# Appendix: Coupling strength and rest energy from the 3p and 3d intervals of Li$^{2+}$

## 1. Model, conventions and data

A spin-1/2 particle of mass $m$ moves in the field of a fixed point charge,

$$V(r)=-\frac{\hbar c\,x}{r},\qquad x=Z\alpha,\qquad 0<x<1 .$$

Energies include the rest energy and are written $E=mc^2\varepsilon$. Each bound level carries the principal quantum number $n$ and the integer $k=|\kappa|=j+1/2$, with $1\le k\le n$. Intervals are given as ordinary frequencies $\Delta=\delta E/h$, and $\nu_0=mc^2/h$ denotes the rest frequency.

The model has two parameters, $x$ and $\nu_0$. Both are treated as unknown and are to be found from two fine-structure intervals of the $n=3$ shell:

| Interval | Definition | Value (MHz) | Standard uncertainty (MHz) |
|---|---|---|---|
| $\Delta_p$ | $[E(3p_{3/2})-E(3p_{1/2})]/h$ | 262864.2 | 0.1 |
| $\Delta_d$ | $[E(3d_{5/2})-E(3d_{3/2})]/h$ | 87601.6 | 0.1 |

The values are made for the exercise and rounded to the last digit shown. They are taken to be free of recoil, radiative, nuclear-size and hyperfine contributions, so that the model applies to them as it stands. Their errors are taken as independent, and the stated uncertainty $\sigma$ includes the rounding.

## 2. The levels to sixth order

The Dirac equation with this potential has the bound-state energies

$$\varepsilon_{n,k}=\left[1+\frac{x^2}{(n-\delta_k)^2}\right]^{-1/2},\qquad \delta_k=k-\sqrt{k^2-x^2}.$$

For small $x$ the binomial series gives

$$\delta_k=\frac{x^2}{2k}+\frac{x^4}{8k^3}+O(x^6),$$

$$\varepsilon_{n,k}=1-\frac{x^2}{2(n-\delta_k)^2}+\frac{3x^4}{8(n-\delta_k)^4}-\frac{5x^6}{16(n-\delta_k)^6}+O(x^8).$$

The inverse powers are needed to different orders:

$$\frac{1}{(n-\delta_k)^2}=\frac1{n^2}\left[1+\frac{x^2}{nk}+\frac{x^4}{4nk^3}+\frac{3x^4}{4n^2k^2}+O(x^6)\right],$$

$$\frac{1}{(n-\delta_k)^4}=\frac1{n^4}\left[1+\frac{2x^2}{nk}+O(x^4)\right].$$

In the last term of the series, $\delta_k$ may be set to zero. Collecting powers of $x$ yields

$$\varepsilon_{n,k}=1-\frac{x^2}{2n^2}-\frac{x^4}{2n^4}\left[\frac nk-\frac34\right]-\frac{x^6}{8n^6}\left[\frac{n^3}{k^3}+\frac{3n^2}{k^2}-\frac{6n}{k}+\frac52\right]+O(x^8).$$

## 3. The two intervals

The terms without $k$ cancel between levels of the same $n$. The interval between neighbouring values of $k$ is therefore

$$\varepsilon_{n,k+1}-\varepsilon_{n,k}=\frac{x^4}{2n^3k(k+1)}+\frac{x^6}{8n^3}\,S_{n,k}+O(x^8),$$

$$S_{n,k}=\frac1{k^3}-\frac1{(k+1)^3}+\frac3n\left[\frac1{k^2}-\frac1{(k+1)^2}\right]-\frac{6}{n^2k(k+1)} .$$

The 3p interval has $k=1$ and the 3d interval has $k=2$. With $y=x^2$,

$$\Delta_p=\frac{\nu_0y^2}{108}\left[1+\frac{31}{48}y+O(y^2)\right],\qquad
\Delta_d=\frac{\nu_0y^2}{324}\left[1+\frac{25}{144}y+O(y^2)\right].$$

At leading order both intervals depend on the same product $\nu_0y^2$, and their ratio is 3 whatever the parameters are. The fourth-order formula thus cannot separate $\nu_0$ from $x$. The sixth-order terms lift this degeneracy:

$$\rho\equiv\frac{\Delta_p}{\Delta_d}=3\left[1+\left(\frac{31}{48}-\frac{25}{144}\right)y+O(y^2)\right]=3+\frac{17}{12}\,y+O(y^2).$$

## 4. Inversion

Dropping the terms of relative order $y^2$ gives the two estimators

$$y=\frac{12}{17}(\rho-3),\qquad \nu_0=\frac{108\,\Delta_p}{y^2\left(1+31y/48\right)} .$$

The information on $y$ sits in the combination $\Delta_p-3\Delta_d$, from which the leading order has dropped out. The data give 59.4 MHz for it, with a standard uncertainty of $\sqrt{10}\,\sigma$, or 0.3 MHz. The estimators then yield

- $y$ = 4.79 × 10⁻⁴ and $x$ = 0.02188;
- $\nu_0$ = 1.24 × 10²⁰ Hz, which is a rest energy $h\nu_0$ of 512.3 keV.

Since $Z=3$ for Li$^{2+}$, the coupling constant follows from $\alpha=x/3$, and $1/\alpha$ = 137.1.

## 5. How errors in the data carry through

Let $r_p=\mathrm d\Delta_p/\Delta_p$ and $r_d=\mathrm d\Delta_d/\Delta_d$ be small relative errors of the data. Differentiating the first estimator gives

$$\frac{\mathrm dy}{y}=A\,(r_p-r_d),\qquad A=\frac{\rho}{\rho-3}=1+\frac{36}{17y}.$$

A common scale error of both intervals has $r_p=r_d$ and leaves $y$ unchanged. A relative error in one interval alone is multiplied by $A$, which is 4430 here. Because $x=\sqrt y$, the relative error of $x$ is half that of $y$.

The logarithm of the second estimator gives

$$\frac{\mathrm d\nu_0}{\nu_0}=r_p-\left(2+\frac{31y}{48+31y}\right)\frac{\mathrm dy}{y}=(1-C)\,r_p+C\,r_d,$$

$$C=A\left(2+\frac{31y}{48+31y}\right).$$

For independent errors with relative standard uncertainties $s_p=\sigma/\Delta_p$ and $s_d=\sigma/\Delta_d$, the variances add:

$$\left(\frac{\sigma_y}{y}\right)^2=A^2(s_p^2+s_d^2),\qquad
\left(\frac{\sigma_\nu}{\nu_0}\right)^2=(1-C)^2s_p^2+C^2s_d^2 .$$

The results with their standard uncertainties are

| Quantity | Estimate | Standard uncertainty |
|---|---|---|
| $x$ | 0.02188 | 0.00006 |
| $1/\alpha$ | 137.1 | 0.4 |
| $h\nu_0$ (keV) | 512.3 | 5.5 |

The electron's rest energy, 511.0 keV, and the inverse fine-structure constant, 137.0, each lie within one standard uncertainty of the estimates. The inferred particle is consistent with an electron.

The two intervals do not contribute equally. With the same $\sigma$ for both,

$$\sigma_y=\frac{12}{17}\,\frac{\sigma}{\Delta_d}\sqrt{1+\rho^2},$$

and the 3d interval supplies the fraction $\rho^2/(1+\rho^2)$ of the variance, or 90.0 percent. Reducing the uncertainty of $\Delta_d$ therefore sharpens $x$ more than the same reduction for $\Delta_p$.

The linear formulas can be tested by a finite displacement. Raising $\Delta_d$ by one $\sigma$ and repeating the inversion raises $\nu_0$ by 1.02 percent, while the linear term $C s_d$ gives 1.01 percent.

## 6. Error from truncating the series

The truncation is checked against the closed energy formula. Subtracting two nearly equal energies loses digits, so the difference is first rearranged. From $y=k^2-(k-\delta_k)^2=2k\delta_k-\delta_k^2$ one finds

$$W_{n,k}\equiv(n-\delta_k)^2+y=n^2-2(n-k)\delta_k,\qquad \varepsilon_{n,k}^2=1-\frac{y}{W_{n,k}} .$$

Writing the difference of energies as the difference of their squares over their sum gives

$$\varepsilon_{n,k+1}-\varepsilon_{n,k}=\frac{2y\left[(n-k)\delta_k-(n-k-1)\delta_{k+1}\right]}{W_{n,k}W_{n,k+1}\left(\varepsilon_{n,k}+\varepsilon_{n,k+1}\right)},\qquad
\delta_k=\frac{y}{k+\sqrt{k^2-y}} .$$

No expansion enters this expression. The ratio of its values for the 3p and 3d intervals is set equal to the measured $\rho$ and solved numerically for $y$; the 3p interval then fixes $\nu_0$. Relative to this solution, the truncated estimators are displaced by

- 0.031 percent in $y$, against a standard uncertainty of 0.53 percent;
- 0.062 percent in $\nu_0$, against a standard uncertainty of 1.1 percent.

Both displacements are below one tenth of the standard uncertainty. At the stated accuracy of the data, the sixth-order expansion suffices for the inversion.

## 7. A prediction that needs the correlation

The errors of $y$ and $\nu_0$ come from the same two data and are correlated. The 2p interval shows the consequence. For $n=2$ and $k=1$ the expansion gives

$$\Delta_{2p}=\frac{\nu_0y^2}{32}\left[1+\frac58y+O(y^2)\right].$$

Inserting the estimator of $\nu_0$ eliminates the product $\nu_0y^2$:

$$\Delta_{2p}=\frac{27}{8}\,\Delta_p\,\frac{1+5y/8}{1+31y/48}.$$

Since $5/8-31/48=-1/48$, the relative error is

$$\frac{\mathrm d\Delta_{2p}}{\Delta_{2p}}=(1-K)\,r_p+K\,r_d,\qquad
K=\frac{yA}{48\,(1+5y/8)(1+31y/48)} .$$

The large factor $A$ now appears multiplied by $y$, and $yA=y+36/17$ stays finite as $y\to0$. In that limit $K\to3/68$. For the present data $K$ is 0.0441, and the predicted interval is

$\Delta_{2p}$ = 887157.8 MHz, with a standard uncertainty of 0.3 MHz.

Had the errors of $y$ and $\nu_0$ been combined as if they were independent, the uncertainty would have come out as 1.3 × 10⁴ MHz. The data fix the product $\nu_0x^4$ far more tightly than either factor, and a prediction that depends mainly on this product inherits the tight constraint.

The elimination of the product $\nu_0y^2$ from the 2p prediction is illustrated by displacing $\Delta_d$ from its measured value and repeating the inversion, with $\Delta_p$ held at 262864.2 MHz; the relative changes of $\nu_0$, $y$ and the predicted $\Delta_{2p}$ are plotted. The estimates of $\nu_0$ and $y$ shift in opposite directions, while $\Delta_{2p}$ stays flat on the same scale.

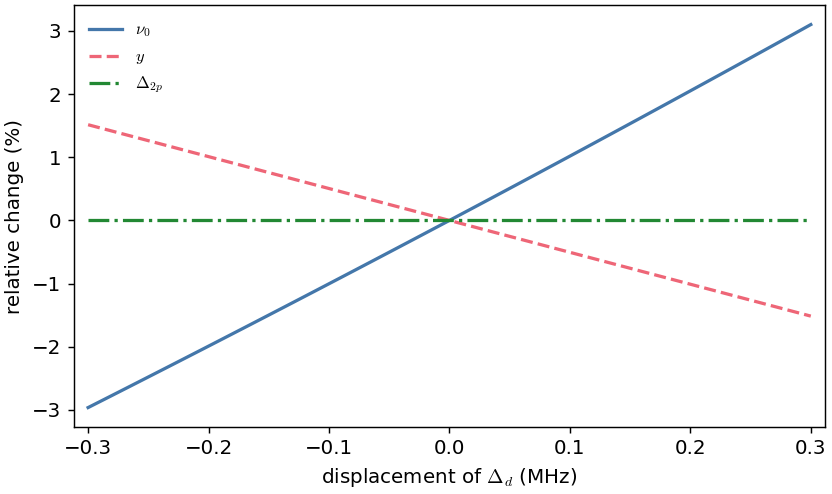

